# Why a disturbed magnetization can first move further from equilibrium

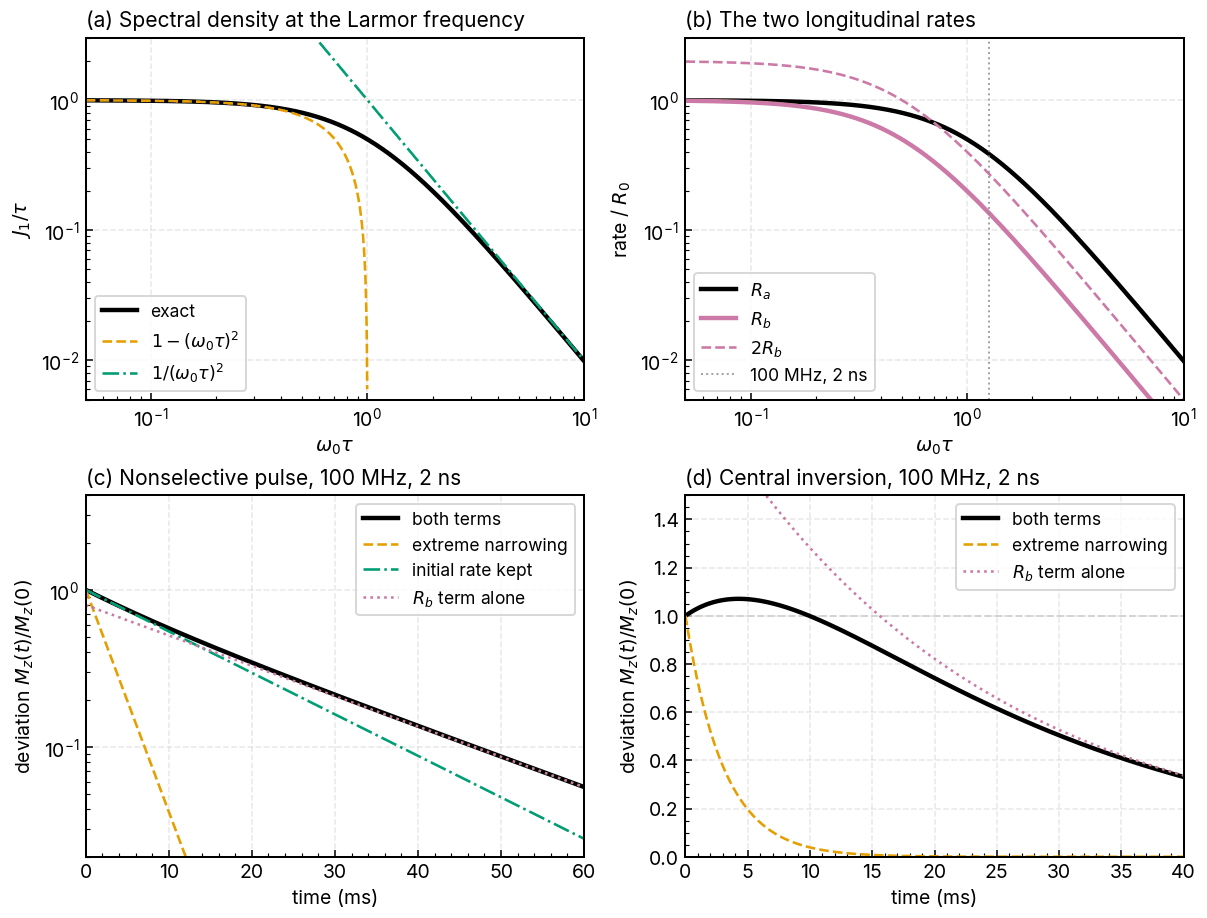

A nucleus of spin 3/2 in a magnetic field has four levels: two inner, two outer. As its molecule tumbles, changing electric forces move population between them. The curves are calculated for a model nucleus, weakly coupled to random tumbling with a single memory time $\tau$ and relaxing by no other route.

**Panel (a): tumbling has a limited speed.** The black curve shows how strongly the tumbling drives the nucleus at its precession frequency $\omega_0$, as a fraction of its drive at very low frequency. It is flat while the molecule forgets its orientation well within one precession period. At the far right, a tenfold increase in $\omega_0\tau$ cuts this fraction by a factor of one hundred.

**Panel (b): there are two kinds of step.** Population can move to the neighbouring outer or inner level on the same side (up or down), which needs motion at $\omega_0$. Or it can jump two levels and change sides, which needs motion at $2\omega_0$. The solid pink curve is therefore the black one shifted left by a factor of two. Only the double jumps remove the imbalance between up and down, at rate $R_b$. The single steps even out inner and outer imbalances, at rate $R_a$.

**Panel (c): the magnetization contains both rates.** A pulse that acts on all levels alike leaves a black curve that bends, then straightens onto the dotted line. That line falls from about 0.33 at 20 ms to 0.056 at 60 ms, so its rate is $\ln(0.33/0.056)/0.040\ \text{s}\approx 44\ \text{s}^{-1}$: this is $R_b$. Follow it back to time zero and the height there is the share of the signal that must wait for double jumps.

**Panel (d): the start sets the shares.** Now swap the populations of the two inner levels only. The disturbance begins where the magnetic moments are small. Single steps carry it to the outer levels on the same side, whose moments are three times as large. Double jumps work against this, because they carry it to the opposite side.

The result is $2e^{-R_bt}-e^{-R_at}$, with starting slope $R_a-2R_b$. Both terms only ever fade, so the populations as a whole head for equilibrium at once. The magnetization's deviation can still grow, because the second term is subtracted. Panel (b) already holds the verdict: it grows at first wherever the black curve lies above the dashed pink one. On the vertical line, which marks the case in (c) and (d), the two stand at about 0.39 and 0.27. The unit $R_0$, the common rate for very fast tumbling, is $325\ \text{s}^{-1}$ here, so the deviation should start to grow by

$$(0.39-0.27)\times 325\ \text{s}^{-1}\approx 39\ \text{s}^{-1},$$

or about 4% per millisecond. Compare this with the first millisecond of the black curve in (d), then find where the rise stops. From there on, the double jumps are winning.

Slide the vertical line in (b) left past the crossing, and the hump disappears.